Some two-dimensional insulators allow well-localized Wannier functions in time-reversed pairs, and some don't. For two filled bands $u_1, u_2$ and time reversal $\Theta$, the test uses one complex function of crystal momentum, $P=\langle u_1|\Theta u_2\rangle$. Count its phase vortices, with sign, in half of the Brillouin zone: an even total permits such pairs, an odd one forbids them.

The data below come from a honeycomb tight-binding model with spin-orbit coupling that conserves spin. The two insulators differ only in $t_3$, the strength of its longer-range hopping. The states are chosen to vary smoothly over the whole half zone $0\le k_2\le\pi$.

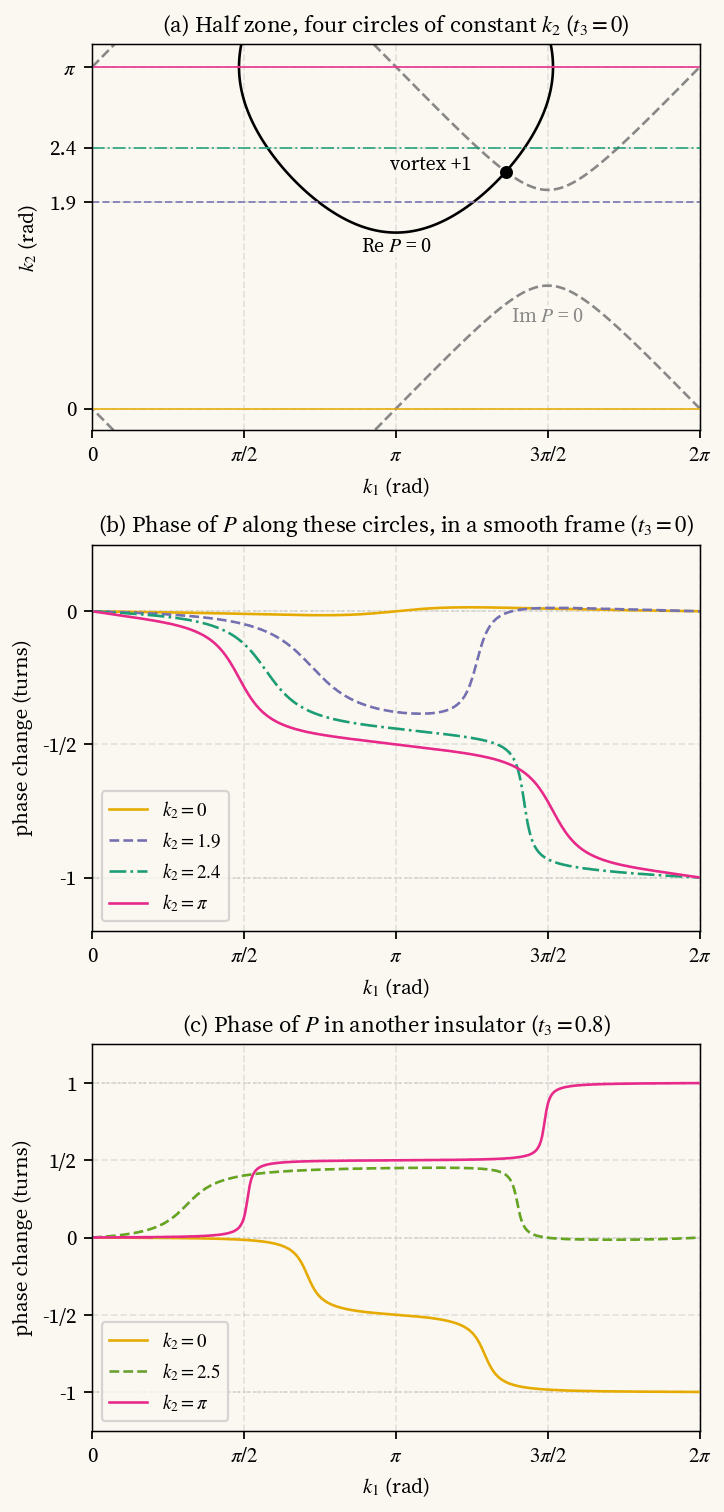

**Problem.** Use panel (b) to find the sign and approximate position of the vortex for $t_3=0$, and decide whether paired Wannier functions exist. Then treat the insulator of panel (c), for which no map is given.

**The law.** Take the strip between two circles, $k_2=a$ below and $k_2=b$ above. Going round it counterclockwise, we follow the lower circle to the right and the upper one to the left. The two vertical edges cancel, because $k_1=0$ and $k_1=2\pi$ are the same line. If $w$ is the phase change over a full circle, in turns, the net vorticity inside is

$$N(a,b)=w(a)-w(b).$$

**Step 1: the total.** In panel (b), only the right-hand ends of the curves matter. For the whole half zone,

$$N(0,\pi)=0-(-1)=+1.$$

This is odd, so paired Wannier functions are ruled out.

Both circles are needed. Multiplying $u_1$ by $e^{ik_1}$ everywhere is a legitimate change of states, and it multiplies $P$ by $e^{-ik_1}$. Every curve then ends one turn lower, but the difference remains $+1$.

**Step 2: the height.** The curves for $k_2=1.9$ and $k_2=2.4$ end on different integers. An end value can change only when the circle sweeps across a zero of $P$, so the vortex lies between these two heights.

**Step 3: the position along $k_1$.** Each of these two curves has two steep parts. The left-hand ones both go down. The right-hand ones go opposite ways, roughly half a turn up and half a turn down, and together they account for the missing turn.

Panel (a) shows why. The steep parts occur where a circle cuts the black line, $\mathrm{Re}\,P=0$. There $P$ passes the origin of the complex plane on one side or the other, depending on the sign of $\mathrm{Im}\,P$. Between the two right-hand cuts, the black line meets the grey one and that sign reverses. The vortex must therefore lie between the two steep parts, at $k_1\approx4.0$ to $4.5$. Check this against the black dot.

**Your turn: $t_3=0.8$.** From panel (c), find

1. the net vorticity of the half zone, and whether paired Wannier functions exist;
2. how this vorticity is divided by the circle $k_2=2.5$;
3. the approximate $k_1$ of a vortex above that circle.

**Check.**

1. The total is $-2$. It is even, so paired Wannier functions exist, even though the phase winds on both boundary circles.

2. Each strip holds a net $-1$. That is a sum, not a number of zeros: the lower strip actually contains three, with vorticities $-1$, $+1$ and $-1$. An opposite pair leaves no trace in the end values, and it can't change the parity either.

3. Compare the green and magenta curves. Their left-hand steps both rise, while their right-hand steps oppose each other. This points to a vortex between those right-hand steps, at $k_1\approx4.4$ to $4.7$. Solving for the zero directly gives $(k_1,k_2)=(4.59,\,2.97)$.